# Five Green's functions of a two-site dimer

**Student:** The time-ordered, retarded, advanced, lesser and greater functions have five different definitions. Why should one spectral function and a chemical potential fix all of them? I want a system in which I can compute each one separately.

**Lecturer:** Then we need one filled level to remove an electron from and one empty level to add an electron to, which makes two orbitals. Take a Hückel model of a symmetric dimer on a semiconductor surface. It has two equivalent, orthonormal dangling-bond orbitals and two electrons. The nuclei are fixed, the dimer is decoupled from the substrate, and the electrons do not interact:

$$
H=\sum_{\sigma}\sum_{i,j=1}^{2}h_{ij}\,c^\dagger_{i\sigma}c_{j\sigma},\qquad
h=\begin{pmatrix}\alpha&\beta\\ \beta&\alpha\end{pmatrix},\qquad \beta<0 .
$$

Here $\alpha$ is the site energy and $\beta$ the hopping integral. The bonding level is $\varepsilon_b=\alpha+\beta$, the antibonding level is $\varepsilon_a=\alpha-\beta$, and the projectors on their orbitals are

$$
P_b=\frac12\begin{pmatrix}1&1\\1&1\end{pmatrix},\qquad
P_a=\frac12\begin{pmatrix}1&-1\\-1&1\end{pmatrix}.
$$

They satisfy $P_b+P_a=\mathbb 1$ and $P_bP_a=0$. The two-electron ground state $|0\rangle$ has both electrons in the bonding orbital, is nondegenerate, and has energy $2\varepsilon_b$. Its Green's functions are diagonal in spin and equal for the two spins, so we drop the spin index and work with $2\times2$ matrices.

**Student:** The relations depend on signs and factors of $i$. Which conventions do you fix?

**Lecturer:** Set $\hbar=1$, so that the frequency $\omega$ is an energy. Operators evolve as $c_i(t)=e^{iHt}c_ie^{-iHt}$, and angular brackets denote the expectation value in $|0\rangle$. The greater and lesser functions are

$$
G^>_{ij}(t)=-i\langle c_i(t)\,c_j^\dagger\rangle,\qquad
G^<_{ij}(t)=+i\langle c_j^\dagger\,c_i(t)\rangle . \tag{1}
$$

The time-ordered function puts the later operator on the left, with a minus sign for exchanging the fermion operators. The retarded and advanced functions contain the anticommutator. With the step function $\theta$, and $\theta(0)=1/2$,

$$
\begin{aligned}
G^T_{ij}(t)&=-i\langle T\,c_i(t)c_j^\dagger\rangle=\theta(t)\,G^>_{ij}(t)+\theta(-t)\,G^<_{ij}(t),\\
G^R_{ij}(t)&=-i\theta(t)\langle\{c_i(t),c_j^\dagger\}\rangle=\theta(t)\,[G^>_{ij}(t)-G^<_{ij}(t)],\\
G^A_{ij}(t)&=+i\theta(-t)\langle\{c_i(t),c_j^\dagger\}\rangle=-\theta(-t)\,[G^>_{ij}(t)-G^<_{ij}(t)].
\end{aligned}\tag{2}
$$

Now use $\theta(t)+\theta(-t)=1$. Subtract the third line from the second, add $G^<$ to the second, and add $G^>$ to the third:

$$
G^R-G^A=G^>-G^<,\qquad G^T=G^R+G^<=G^A+G^> . \tag{3}
$$

**Student:** That is bookkeeping. You used neither the Hamiltonian nor the ground state.

**Lecturer:** Correct, so (3) holds for any Hamiltonian and any state. The dimer enters when we evaluate (1). The equation of motion $i\,\dot c_i=\sum_k h_{ik}c_k$ gives

$$
c_i(t)=\sum_k\big(e^{-iht}\big)_{ik}c_k,\qquad
e^{-iht}=P_b\,e^{-i\varepsilon_bt}+P_a\,e^{-i\varepsilon_at}.
$$

The bonding orbital is filled and the antibonding orbital is empty, so $\langle c_j^\dagger c_k\rangle=(P_b)_{kj}$ and $\langle c_kc_j^\dagger\rangle=(P_a)_{kj}$. Multiplying $e^{-iht}$ by either projector selects one term:

$$
G^<(t)=iP_b\,e^{-i\varepsilon_bt},\qquad G^>(t)=-iP_a\,e^{-i\varepsilon_at}. \tag{4}
$$

The definitions (2) then give

$$
\begin{aligned}
G^R(t)&=-i\theta(t)\,e^{-iht},\qquad G^A(t)=i\theta(-t)\,e^{-iht},\\
G^T(t)&=-i\theta(t)\,P_a\,e^{-i\varepsilon_at}+i\theta(-t)\,P_b\,e^{-i\varepsilon_bt}.
\end{aligned}\tag{5}
$$

**Student:** At positive times $G^R$ contains both levels and $G^T$ contains one. How can adding something to $G^R$ remove a level?

**Lecturer:** By cancellation. For $t>0$ the bonding term of $G^R$ is $-iP_be^{-i\varepsilon_bt}$, which is $-G^<(t)$. For $t<0$ the retarded function vanishes, and the sum is $G^<(t)$ itself. Adding $G^<$ therefore moves the filled level from positive to negative times and reverses its sign.

## From time to frequency

**Student:** None of these functions decays, so their Fourier integrals do not converge. Won't a convergence factor spoil (3)?

**Lecturer:** It preserves (3) if all five functions get the same factor, because (3) is linear and holds at each time. For real $\omega$ and $\eta>0$ define

$$
G(\omega)=\int_{-\infty}^{\infty}dt\;e^{i\omega t-\eta|t|}\,G(t),
$$

with the limit $\eta\to0^+$ to be taken at the end. With $x=\omega-\varepsilon$ for a level $\varepsilon$, the two half-axes give

$$
-i\int_0^\infty e^{ixt-\eta t}\,dt=\frac1{x+i\eta},\qquad
i\int_{-\infty}^0 e^{ixt+\eta t}\,dt=\frac1{x-i\eta}.
$$

Their difference is proportional to a Lorentzian $L$ of unit area:

$$
\frac1{x+i\eta}-\frac1{x-i\eta}=-2\pi i\,L(x),\qquad
L(x)=\frac1\pi\,\frac{\eta}{x^2+\eta^2}. \tag{6}
$$

Transforming each function in (4) and (5) separately, we find

$$
\begin{aligned}
G^{R}(\omega)&=\frac{P_b}{\omega-\varepsilon_b+i\eta}+\frac{P_a}{\omega-\varepsilon_a+i\eta},\\
G^{A}(\omega)&=\frac{P_b}{\omega-\varepsilon_b-i\eta}+\frac{P_a}{\omega-\varepsilon_a-i\eta},\\
G^{T}(\omega)&=\frac{P_b}{\omega-\varepsilon_b-i\eta}+\frac{P_a}{\omega-\varepsilon_a+i\eta},\\
G^<(\omega)&=2\pi i\,P_b\,L(\omega-\varepsilon_b),\\
G^>(\omega)&=-2\pi i\,P_a\,L(\omega-\varepsilon_a).
\end{aligned}\tag{7}
$$

Define the spectral function as $A(\omega)=P_bL(\omega-\varepsilon_b)+P_aL(\omega-\varepsilon_a)$. Applying (6) to each level gives

$$
G^R-G^A=G^>-G^<=-2\pi i\,A,\qquad G^A(\omega)=G^R(\omega)^\dagger , \tag{8}
$$

where the last equality follows because the projectors are Hermitian. By (6) again, adding $G^<$ to $G^R$ moves the bonding pole from below the real axis to above it, and the result is $G^T$. Adding $G^>$ to $G^A$ moves the antibonding pole from above to below, with the same result.

**Student:** Why the dagger? In (7), plain complex conjugation turns $G^R$ into $G^A$.

**Lecturer:** That works because our projectors are real. Change the phase of the second orbital, $c_2\to ic_2$. Every $G_{12}$ is multiplied by $-i$ and every $G_{21}$ by $+i$. Plain conjugation of $G^R$ now gives the off-diagonal elements of $G^A$ with the wrong sign, while conjugation with transposition gives the right one. Likewise $A=i(G^R-G^A)/2\pi$ survives the change, whereas $A_{12}$ becomes imaginary and cannot equal the real number $-\operatorname{Im}G^R_{12}/\pi$.

## Numbers

**Student:** Put in numbers. And where is the chemical potential? It has not appeared yet.

**Lecturer:** Choose the zero of energy at $\alpha=0$ and assume $\beta$ = −0.5 eV as a parameter of the model. The levels lie at -0.50 eV and 0.50 eV. The state $|0\rangle$ is the lowest state of $H-\mu\hat N$, with $\hat N$ the electron number, when $\varepsilon_b<\mu<\varepsilon_a$. We take $\mu=\alpha$. With $\eta$ = 0.05 eV, the element $11$ of each function in (7) takes the following rounded values, in eV$^{-1}$. The three functions $G^R$, $G^A$ and $G^T$ share the listed real part, and $G^<_{11}$ and $G^>_{11}$ are imaginary.

| $\omega$ (eV) | real part | $\operatorname{Im}G^R_{11}$ | $\operatorname{Im}G^A_{11}$ | $\operatorname{Im}G^T_{11}$ | $\operatorname{Im}G^<_{11}$ | $\operatorname{Im}G^>_{11}$ |
|---|---|---|---|---|---|---|
| -0.50 | -0.499 | -10.025 | 10.025 | 9.975 | 20.000 | -0.050 |
| -0.25 | 1.259 | -0.429 | 0.429 | 0.340 | 0.769 | -0.088 |
| 0.25 | -1.259 | -0.429 | 0.429 | -0.340 | 0.088 | -0.769 |
| 0.50 | 0.499 | -10.025 | 10.025 | -9.975 | 0.050 | -20.000 |

In the first row, retarded plus lesser and advanced plus greater both have the imaginary part 9.975 eV$^{-1}$, which is the time-ordered entry. Retarded minus advanced and greater minus lesser both give -20.050 eV$^{-1}$. By (8), this corresponds to $A_{11}(\varepsilon_b)$ = 3.19 eV$^{-1}$.

**Student:** But $G^T$ is supposed to equal $G^R$ above $\mu$. In the last row they differ by 0.050 eV$^{-1}$, and in the third by 0.088 eV$^{-1}$.

**Lecturer:** That equality belongs to the limit $\eta\to0^+$. By (3) the difference is $G^<$, and at finite $\eta$ the Lorentzian of the filled level has a tail above $\mu$. For $\omega>\mu=\alpha$ we have $\omega-\varepsilon_b>|\beta|$, so

$$
\big|G^T_{11}-G^R_{11}\big|=\frac{\eta}{(\omega-\varepsilon_b)^2+\eta^2}<\frac{\eta}{\beta^2}.
$$

The fraction of the Lorentzian's area that lies above $\mu$ is

$$
\int_\mu^\infty L(\omega-\varepsilon_b)\,d\omega=\frac1\pi\arctan\frac{\eta}{|\beta|}.
$$

It is 0.0317 for our $\eta$ and 0.00318 for $\eta$ = 0.005 eV. The same fraction of the antibonding Lorentzian lies below $\mu$. Both tails vanish as $\eta\to0^+$, and the spectral function becomes

$$
A(\omega)=P_b\,\delta(\omega-\varepsilon_b)+P_a\,\delta(\omega-\varepsilon_a).
$$

Since $\mu$ lies strictly between the two levels, a step function at $\mu$ separates the two terms:

$$
G^<(\omega)=2\pi i\,A(\omega)\,\theta(\mu-\omega),\qquad
G^>(\omega)=-2\pi i\,A(\omega)\,\theta(\omega-\mu). \tag{9}
$$

Above $\mu$ the lesser function vanishes, and below $\mu$ the greater function vanishes. Then (3) gives

$$
G^T(\omega)=\begin{cases}G^R(\omega),&\omega>\mu,\\[2pt] G^A(\omega),&\omega<\mu.\end{cases}\tag{10}
$$

**Student:** Now (10) looks empty. In that limit $G^R$, $G^A$ and $G^T$ coincide at every frequency other than the two levels.

**Lecturer:** Its content sits at the levels. As distributions,

$$
\frac1{x\pm i0^+}=\mathcal P\frac1x\mp i\pi\delta(x),
$$

where $\mathcal P$ denotes the principal value. The three functions share their principal-value part, and (10) fixes the sign of each delta function in $G^T$. To see what the sign carries, integrate the difference between $G^T$ and $G^R$:

$$
-i\int\frac{d\omega}{2\pi}\,\big[G^T-G^R\big]=-i\int\frac{d\omega}{2\pi}\,G^<=P_b .
$$

This is the density matrix for one spin. Summed over spin, it gives the electron number $2\operatorname{tr}P_b=2$ and the energy $2\operatorname{tr}(hP_b)=2\varepsilon_b$, which is -1.00 eV. If you replaced $G^T$ by $G^R$ at all frequencies, the integral would vanish and you would lose both electrons.

The imaginary parts of $G^R_{11}$, $G^A_{11}$ and $G^T_{11}$ are plotted against $\omega$ for $\mu=\alpha=0$ and $\beta$ = −0.5 eV, with the delta functions broadened by $\eta$ = 0.05 eV. Apart from the Lorentzian tails, $G^T$ follows $G^A$ through the filled level at -0.50 eV and $G^R$ through the empty level at 0.50 eV. Its two peaks therefore have opposite signs, whereas $G^R$ has the same negative peak at both levels.

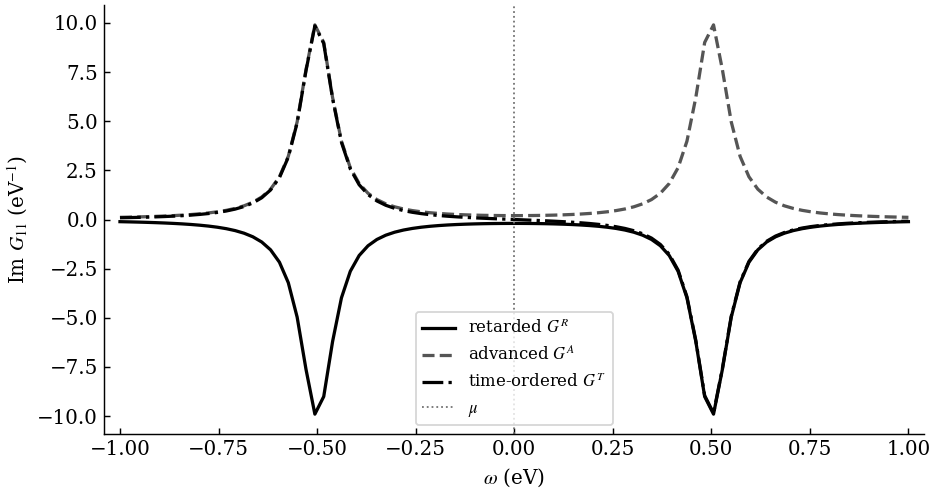

**Student:** Then $G^R$ does not tell me how many electrons the dimer holds?

**Lecturer:** In this model it does not. The anticommutator $\{c_i(t),c_j^\dagger\}=(e^{-iht})_{ij}$ is a number, so $G^R$, $G^A$ and $A$ are the same for every filling. For the empty dimer, $\mu<\varepsilon_b$, we have $G^<=0$ and $G^T=G^R$ throughout. For four electrons, $\mu>\varepsilon_a$, we have $G^>=0$ and $G^T=G^A$ throughout. You need $\mu$ as well as $A$ to construct all five functions.

## The general statement

**Student:** Your derivation of (9) used filled and empty orbitals. With interaction the occupations can be fractional. Why should a sharp step survive?

**Lecturer:** Because the step separates removal energies from addition energies, and these are defined without orbital occupations. Take any time-independent Hamiltonian that conserves electron number, in a finite orthonormal basis of spin orbitals. Let $|0\rangle$ be its nondegenerate $N$-electron ground state, with energy $E_0^N$. Label the eigenstates with $N+1$ and $N-1$ electrons by $n$ and $m$, and define

$$
\begin{aligned}
\varepsilon_n^+&=E_n^{N+1}-E_0^N,& (f_n)_i&=\langle0|c_i|N+1,n\rangle,\\
\varepsilon_m^-&=E_0^N-E_m^{N-1},& (g_m)_i&=\langle N-1,m|c_i|0\rangle .
\end{aligned}
$$

Insert these complete sets of states between the operators in (1):

$$
G^>(t)=-i\sum_n f_nf_n^\dagger\,e^{-i\varepsilon_n^+t},\qquad
G^<(t)=i\sum_m g_mg_m^\dagger\,e^{-i\varepsilon_m^-t}.
$$

This is (4) with each projector replaced by a sum of Hermitian, positive semidefinite matrices. Every term transforms as before, so (8) holds, and for $\eta\to0^+$

$$
A(\omega)=\sum_m g_mg_m^\dagger\,\delta(\omega-\varepsilon_m^-)+\sum_n f_nf_n^\dagger\,\delta(\omega-\varepsilon_n^+),
$$

$$
G^{R,A}(\omega)=\int d\omega'\,\frac{A(\omega')}{\omega-\omega'\pm i0^+},
$$

with the upper sign for the retarded function. The integral of $A_{ij}$ is $\langle\{c_i,c_j^\dagger\}\rangle=\delta_{ij}$.

Now add the premise that the gap

$$
E_g=E_0^{N+1}+E_0^{N-1}-2E_0^N=\varepsilon_0^+-\varepsilon_0^-
$$

is positive, and place $\mu$ inside it. An excited state has at least the ground-state energy for its electron number, so

$$
\varepsilon_m^-\le\varepsilon_0^-<\mu<\varepsilon_0^+\le\varepsilon_n^+
$$

for all $m$ and $n$. All the weight of $G^<$ lies below $\mu$ and all the weight of $G^>$ lies above it, which proves (9) and (10). A fractional occupation means that an orbital has weight on both sides of $\mu$. Our site orbitals already have this property, with half of their weight at each level.

For a given spin, the dimer has one nonvanishing term in each sum:

| Quantity | General system | Dimer |
|---|---|---|
| Removal energies | $E_0^N-E_m^{N-1}$ | $2\varepsilon_b-\varepsilon_b=\varepsilon_b$ |
| Addition energies | $E_n^{N+1}-E_0^N$ | $(2\varepsilon_b+\varepsilon_a)-2\varepsilon_b=\varepsilon_a$ |
| Removal weights | $g_mg_m^\dagger$ | $P_b$ |
| Addition weights | $f_nf_n^\dagger$ | $P_a$ |
| Sum rule | $\int A\,d\omega=\mathbb 1$ | $P_b+P_a=\mathbb 1$ |
| Gap | $\varepsilon_0^+-\varepsilon_0^-$ | $-2\beta$ = 1.00 eV |

**Student:** So the relations rest on different premises. The identities (3) follow from the definitions. The relations (8) follow for an eigenstate of a time-independent Hamiltonian, and they hold at finite $\eta$ if $A$ is broadened with the same Lorentzian.

**Lecturer:** Yes, and for (9) and (10) we used the ground state, a chemical potential inside the gap, and the limit $\eta\to0^+$. Under those premises $A$ gives $G^R$ and $G^A$ through the frequency integral, $A$ and $\mu$ give $G^<$ and $G^>$ through (9), and $G^T=G^R+G^<$ completes the five.